# Visibility of energy-selective spin readout in a three-state model

A quantum dot converts spin into charge when the Fermi level of a neighbouring reservoir lies between its two spin levels. An electron in the upper level finds more empty reservoir states at its energy than one in the lower level, so on average it leaves sooner. The visibility measures how well this difference identifies the spin. At each prompt, write down your answer before reading on.

## The model

We describe a Si/SiGe dot by five premises.

1. The dot is empty or holds one electron in a single orbital. Further orbital and valley states are excluded.
2. The spin Hamiltonian is $g\mu_B B S_z$, with $g>0$, $B>0$ and $S_z=\pm 1/2$. Spin up is therefore the upper level, and $\varepsilon_\uparrow-\varepsilon_\downarrow=E_Z=g\mu_B B$.
3. The reservoir has temperature $T$, Fermi level $\mu$ and occupation $f(\varepsilon)=1/[1+e^{(\varepsilon-\mu)/k_BT}]$. Tunnelling is sequential and follows Fermi's golden rule, with a bare rate $\Gamma$ that is independent of spin and energy and satisfies $\hbar\Gamma\ll k_BT$.
4. The spin does not flip while the electron is on the dot.
5. A charge detector registers the first exit of an electron without delay, misses or false alarms, and keeps that record.

At time zero the dot holds one electron. We watch for a time $t$ and report "up" if an exit has been registered, "down" otherwise. The fidelities $F_\uparrow$ and $F_\downarrow$ are the probabilities of a correct report for each initial spin. The visibility is defined as

$$V=F_\uparrow+F_\downarrow-1 .$$

It equals 1 for error-free readout and 0 for a report that is independent of the spin.

## Step 1: the two exit rates

Place $\mu$ midway between the levels and write $x=E_Z/2k_BT$.

> **Predict.** Is the ratio of the exit rates the Boltzmann factor $e^{2x}$ of the full splitting?

An exit needs an empty reservoir state, so its rate is $\Gamma[1-f(\varepsilon)]$. With $\varepsilon_\uparrow-\mu=E_Z/2$ and $\varepsilon_\downarrow-\mu=-E_Z/2$, the rates are

$$a\equiv\frac{1}{\tau_\uparrow}=\frac{\Gamma}{1+e^{-x}},\qquad b\equiv\frac{1}{\tau_\downarrow}=\frac{\Gamma}{1+e^{x}} .$$

Since $1+e^{x}=e^{x}(1+e^{-x})$, their ratio is

$$r\equiv\frac{\tau_\downarrow}{\tau_\uparrow}=\frac{a}{b}=e^{x}=\exp\!\left(\frac{E_Z}{2k_BT}\right).$$

The exponent contains half the splitting. On cooling, $a$ saturates at $\Gamma$, while $b$ follows the probability of finding a hole at a depth $E_Z/2$ below the Fermi level.

## Step 2: three states

Let $p_\uparrow$ and $p_\downarrow$ be the probabilities that the original electron is still on the dot with that spin. Let $p_0$ be the probability that an exit has been recorded.

> **Predict.** The reservoir can refill the dot. Does the rate equation need a term leading out of state 0?

It does not, because refilling leaves the record intact (premise 5). For the column vector $p=(p_\uparrow,p_\downarrow,p_0)^{\mathsf T}$,

$$\frac{dp}{dt}=Mp,\qquad M=\begin{pmatrix}-a&0&0\\0&-b&0\\a&b&0\end{pmatrix}.$$

The first two components decay independently, and conservation of probability fixes the third:

$$e^{Mt}=\begin{pmatrix}e^{-at}&0&0\\0&e^{-bt}&0\\1-e^{-at}&1-e^{-bt}&1\end{pmatrix}.$$

The first column, which belongs to an initial spin up, gives $F_\uparrow=1-e^{-at}$. The second gives $F_\downarrow=e^{-bt}$. Hence

$$V(t)=e^{-t/\tau_\downarrow}-e^{-t/\tau_\uparrow}.$$

## Step 3: the best window

> **Predict.** What is $V$ for a very short and for a very long window? Does a larger $\Gamma$ raise its maximum?

At $t=0$ neither spin has left, and as $t\to\infty$ both have, so $V$ vanishes at both ends. Its slope is

$$\frac{dV}{dt}=ae^{-at}-be^{-bt}=be^{-bt}\left[re^{-(a-b)t}-1\right].$$

For $r>1$ the bracket falls monotonically from $r-1$ towards $-1$. Its single zero is therefore the maximum of $V$. Using $a-b=(r-1)/(r\tau_\uparrow)$, we find

$$t^*=\tau_\uparrow\,\frac{r\ln r}{r-1}.$$

At this time $bt^*=\ln r/(r-1)$ and $at^*=r\ln r/(r-1)$, so

$$F_\downarrow=r^{-1/(r-1)},\qquad 1-F_\uparrow=r^{-r/(r-1)}=\frac{F_\downarrow}{r}.$$

Subtracting the second expression from the first gives the peak visibility,

$$V^*=\left(1-\frac1r\right)r^{-1/(r-1)}.$$

As a check by hand, $r=2$ gives $t^*=2\tau_\uparrow\ln 2$ and $V^*=1/2-1/4=1/4$.

The bare rate has dropped out of $V^*$. It sets the duration: with $\tau_\uparrow=(1+e^{-x})/\Gamma$ and $r=e^x$, the best window is $t^*=x\coth(x/2)/\Gamma$. The peak visibility rises monotonically with $r$, because

$$\frac{d\ln V^*}{dr}=\frac{\ln r}{(r-1)^2}>0 .$$

## Step 4: numbers

Take $B$ = 1 T and $T$ = 0.1 K, with assumed model parameters $g$ = 2 and $\Gamma$ = 10000 s⁻¹. The results below belong to this model dot.

The splitting is $E_Z$ = 0.116 meV and the thermal energy is $k_BT$ = 0.00862 meV, so $x$ = 6.72. The ratio $\hbar\Gamma/k_BT$ = 7.6 × 10⁻⁷ satisfies premise 3. The exit times are $\tau_\uparrow$ = 0.1001 ms and $\tau_\downarrow$ = 82.7 ms.

> **Predict.** What happens to $r$ when the temperature doubles? Does the best window become longer or shorter?

Doubling $T$ halves $x$ and replaces $r$ by its square root. The spin-down electron escapes sooner, and the best window shortens:

| $T$ (K) | $r$ | $t^*$ (ms) | $F_\uparrow$ | $F_\downarrow$ | $V^*$ |
|---|---|---|---|---|---|
| 0.1 | 826 | 0.673 | 0.9988 | 0.9919 | 0.9907 |
| 0.2 | 28.7 | 0.360 | 0.9692 | 0.8860 | 0.8552 |
| 0.4 | 5.36 | 0.245 | 0.8731 | 0.6804 | 0.5535 |

In each row the larger error is a spin-down electron that leaves and is reported as up.

The best window of Step 3 appears as the peak of $V(t)=e^{-t/\tau_\downarrow}-e^{-t/\tau_\uparrow}$, plotted for the three temperatures of the table with $B$ = 1 T, $g$ = 2, $\Gamma$ = 10000 s⁻¹ and $\mu$ midway between the levels. The rise hardly moves on warming, because $\tau_\uparrow$ stays close to $1/\Gamma$. The fall is set by $\tau_\downarrow$, which drops from 82.7 ms at 0.1 K to 0.636 ms at 0.4 K, so the peak becomes lower, narrower and earlier.

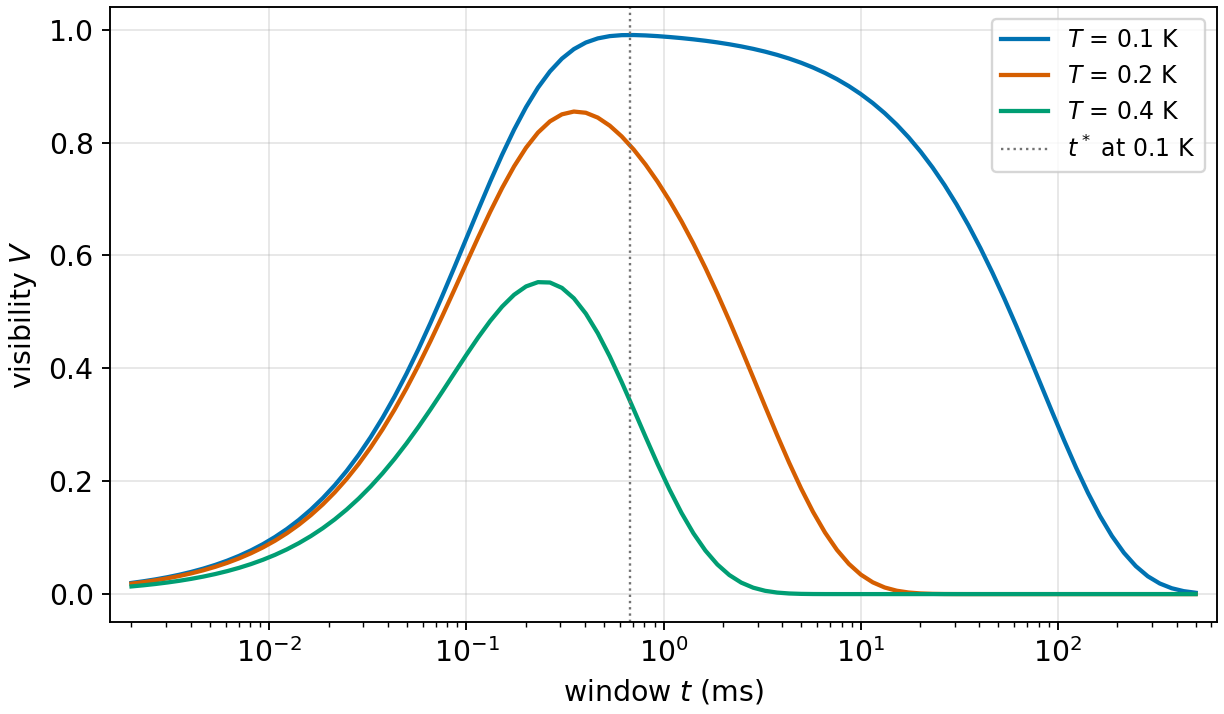

Since $V^*$ is monotonic in $r$, a target visibility sets a threshold. Reaching $V^*$ = 0.99 requires $r$ of at least 761. This means $E_Z/k_BT$ of at least 13.3, or a temperature of at most 0.101 K at this field.

## Step 5: comparison with the general statement

Now let the two spins have arbitrary normalised densities $w_\uparrow(s)$ and $w_\downarrow(s)$ for the first exit time $s$. Report "up" whenever $s$ lies in a chosen set $A$.

> **Predict.** Can a cleverer choice of $A$ beat the simple window of the three-state model?

The fidelities are $F_\uparrow=\int_A w_\uparrow\,ds$ and $F_\downarrow=1-\int_A w_\downarrow\,ds$, so

$$V=\int_A(w_\uparrow-w_\downarrow)\,ds .$$

This is largest when $A$ consists of the times at which $w_\uparrow>w_\downarrow$. Both densities integrate to 1, so the positive and negative parts of their difference have equal areas, and

$$V_{\max}=\frac12\int_0^\infty|w_\uparrow-w_\downarrow|\,ds .$$

In the three-state model $w_\uparrow=ae^{-as}$ and $w_\downarrow=be^{-bs}$. Their difference is the slope found in Step 3, positive before $t^*$ and negative after it. The simple window is thus the best choice of $A$, and $V_{\max}=V^*$. At 0.1 K, numerical integration gives $V_{\max}$ = 0.99070, and the closed form gives $V^*$ = 0.99070.

> **Predict.** Which formulas change if the Fermi level is moved away from the midpoint?

Steps 2 and 3 give $V(t)$, $t^*$ and $V^*$ in terms of $\tau_\uparrow$ and $r$ for any constant rates $a>b>0$, so those three formulas survive. What changes is the value of the rates. Raising $\mu$ above the midpoint by $y\,k_BT$ gives

$$a=\frac{\Gamma}{1+e^{y-x}},\qquad b=\frac{\Gamma}{1+e^{y+x}},\qquad r=\frac{1+e^{y+x}}{1+e^{y-x}} .$$

The derivative $dr/dy=2e^{y}\sinh x/(1+e^{y-x})^2$ is positive. The ratio therefore climbs from 1 at $y\to-\infty$, through $e^x$ at the midpoint, to the full Boltzmann factor $e^{2x}$ at $y\to\infty$.

Under the five premises, raising the Fermi level buys visibility at the cost of slower exits. Aligning it with the upper level ($y=x$) gives $\tau_\uparrow=2/\Gamma$ and $r=(1+e^{2x})/2$. At 0.1 K this lowers $1-V^*$ from 0.0093 to 4.0 × 10⁻⁵, and it lengthens the best window from 0.673 ms to 2.55 ms.